# Permeation transient and time lag: the two-site film

## Statement

A film of thickness $L$ is free of solute at $t<0$. From $t=0$ its entry face is held at concentration $c_0$ and its exit face at zero. The diffusivity $D$ is constant and there is no trapping or reaction. $J$ is the flux leaving the exit face, counted positive outwards, and $Q(t)=\int_0^t J\,dt'$ is the permeated amount per area.

**Continuum.** For $t>0$,

$$\frac{J}{J_{ss}}=1+2\sum_{n=1}^{\infty}(-1)^n e^{-n^2\pi^2Dt/L^2},\qquad J_{ss}=\frac{Dc_0}{L},$$

and at long times

$$Q\to\frac{Dc_0}{L}\,(t-\tau),\qquad \tau=\frac{L^2}{6D}.$$

**Two sites.** Place two planes of sites at $x=L/3$ and $2L/3$, with spacing $a=L/3$ and hop rate $k=D/a^2$ to each neighbouring plane. Then

$$\frac{J}{J_{ss}}=1-\tfrac32e^{-kt}+\tfrac12e^{-3kt},\qquad J_{ss}=\frac{Dc_0}{L},\qquad \tau_2=\frac{4}{3k}=\frac89\,\frac{L^2}{6D}.$$

**Chain of $M-1$ sites**, with $a=L/M$ and $k=D/a^2$:

$$\tau_M=\frac{L^2}{6D}\left(1-\frac1{M^2}\right).$$

The two-site film is the case $M=3$. It is the smallest chain with terms of alternating sign, because a single site gives $J/J_{ss}=1-e^{-2kt}$.

The exit flux $J/J_{ss}$ is plotted against $Dt/L^2$ for the two-site film and the continuum, with the same $D$ and $L$ in both. The two-site flux sets in earlier, while the continuum flux stays near zero at first and then climbs steeply. The curves nearly coincide as they approach the steady state.

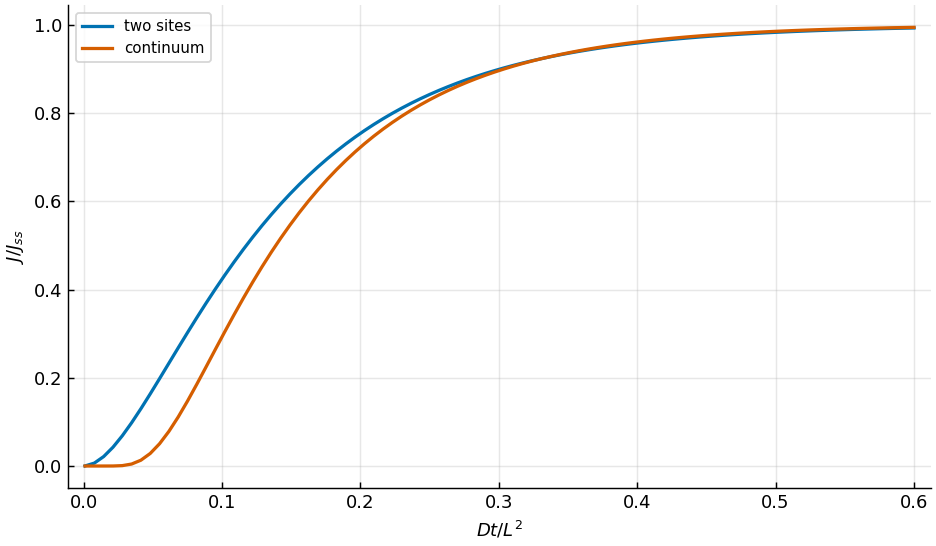

**Spherical shell.** With radii $r_a<r_b$, entry at $r_a$ and exit at $r_b$, the continuum lag is $(r_b-r_a)^2/6D$.

## Numbers

Consider a model oxide barrier film in a chip stack, crossed by hydrogen molecules that dissolve without dissociating. The assumed readings are a thickness of 600 nm, an entry pressure $p$ of 10⁵ Pa, a final slope $J_{ss}$ of 5 × 10¹⁰ cm⁻² s⁻¹ and a lag of 40 s. The lag gives $D$, and the slope then gives $c_0=J_{ss}L/D$.

| Quantity | Two sites | Continuum |
|---|---|---|
| Slowest decay rate | $9D/L^2$ | $\pi^2D/L^2$ |
| Its amplitude in $J/J_{ss}$ | $-3/2$ | $-2$ |
| $J/J_{ss}$ at the model's own lag | 0.614 | 0.617 |
| $D$ from the readings (cm² s⁻¹) | 1.33 × 10⁻¹¹ | 1.50 × 10⁻¹¹ |
| $c_0$ from the readings (cm⁻³) | 2.25 × 10¹⁷ | 2.00 × 10¹⁷ |

With Henry's law $c_0=Sp$ as a further premise, the continuum solubility is $S=$ 2.00 × 10¹² cm⁻³ Pa⁻¹. Both models give the same product $Dc_0=J_{ss}L$. The slope alone fixes this product, and the lag separates its factors.

## Proof for two sites

Let $u$ and $v$ be the concentrations at the first and second plane. Then

$$\dot u=k(c_0-2u+v),\qquad \dot v=k(u-2v),\qquad u(0)=v(0)=0.$$

The sum and the difference decouple:

$$u+v=c_0(1-e^{-kt}),\qquad u-v=\frac{c_0}{3}(1-e^{-3kt}).$$

Half their difference is $v$. A plane holds $av$ molecules per area, so $J=kav=Dv/a$, which gives the stated transient. Integration yields

$$\frac{Q}{J_{ss}}=t-\frac{3}{2k}(1-e^{-kt})+\frac{1}{6k}(1-e^{-3kt})\;\to\;t-\frac{4}{3k}.$$

Inserting $k=9D/L^2$ gives $\tau_2$.

## Proof for the chain

Count planes $j$ from the exit, so that the steady profile is $c_0j/M$ and $J_{ss}=kac_0/M$. Let $w_j$ be the time integral of the steady concentration minus the actual one. It converges, since the deviations decay exponentially. Integrating the rate equations over all times gives

$$w_{j+1}-2w_j+w_{j-1}=-\frac{c_0j}{kM},\qquad w_0=w_M=0,$$

with the solution

$$w_j=\frac{c_0\,j(M^2-j^2)}{6kM}.$$

The missing amount at the exit is $kaw_1$. Hence $\tau_M=kaw_1/J_{ss}=(M^2-1)/6k$, and $k=DM^2/L^2$ gives the stated result. As $M\to\infty$ at fixed $L$ and $D$, $\tau_M\to L^2/6D$.

## Proof for the continuum

Expanding the deviation from the steady profile in sines gives

$$c=c_0\left(1-\frac xL\right)-\sum_{n=1}^{\infty}\frac{2c_0}{n\pi}\sin\frac{n\pi x}{L}\,e^{-n^2\pi^2Dt/L^2}.$$

Then $J=-D\,\partial c/\partial x$ at $x=L$ is the stated series. Integrate it from $\varepsilon>0$ to $t$ and let $\varepsilon\to0$. The integrated terms are bounded by a multiple of $1/n^2$, so the limit may be taken term by term. At long times

$$\frac{Q}{J_{ss}}\to t+\frac{2L^2}{\pi^2D}\sum_{n=1}^{\infty}\frac{(-1)^n}{n^2}=t-\frac{L^2}{6D},$$

because the sum equals $-\pi^2/12$.

For the shell, $g=rc$ obeys $\partial g/\partial t=D\,\partial^2g/\partial r^2$, with $g=r_ac_0$ at entry and $g=0$ at exit. This is the film problem with thickness $r_b-r_a$. Since $g(r_b)=0$, the exit flux is $-(D/r_b)\,\partial g/\partial r$, so $J/J_{ss}$ and the lag carry over with $L=r_b-r_a$.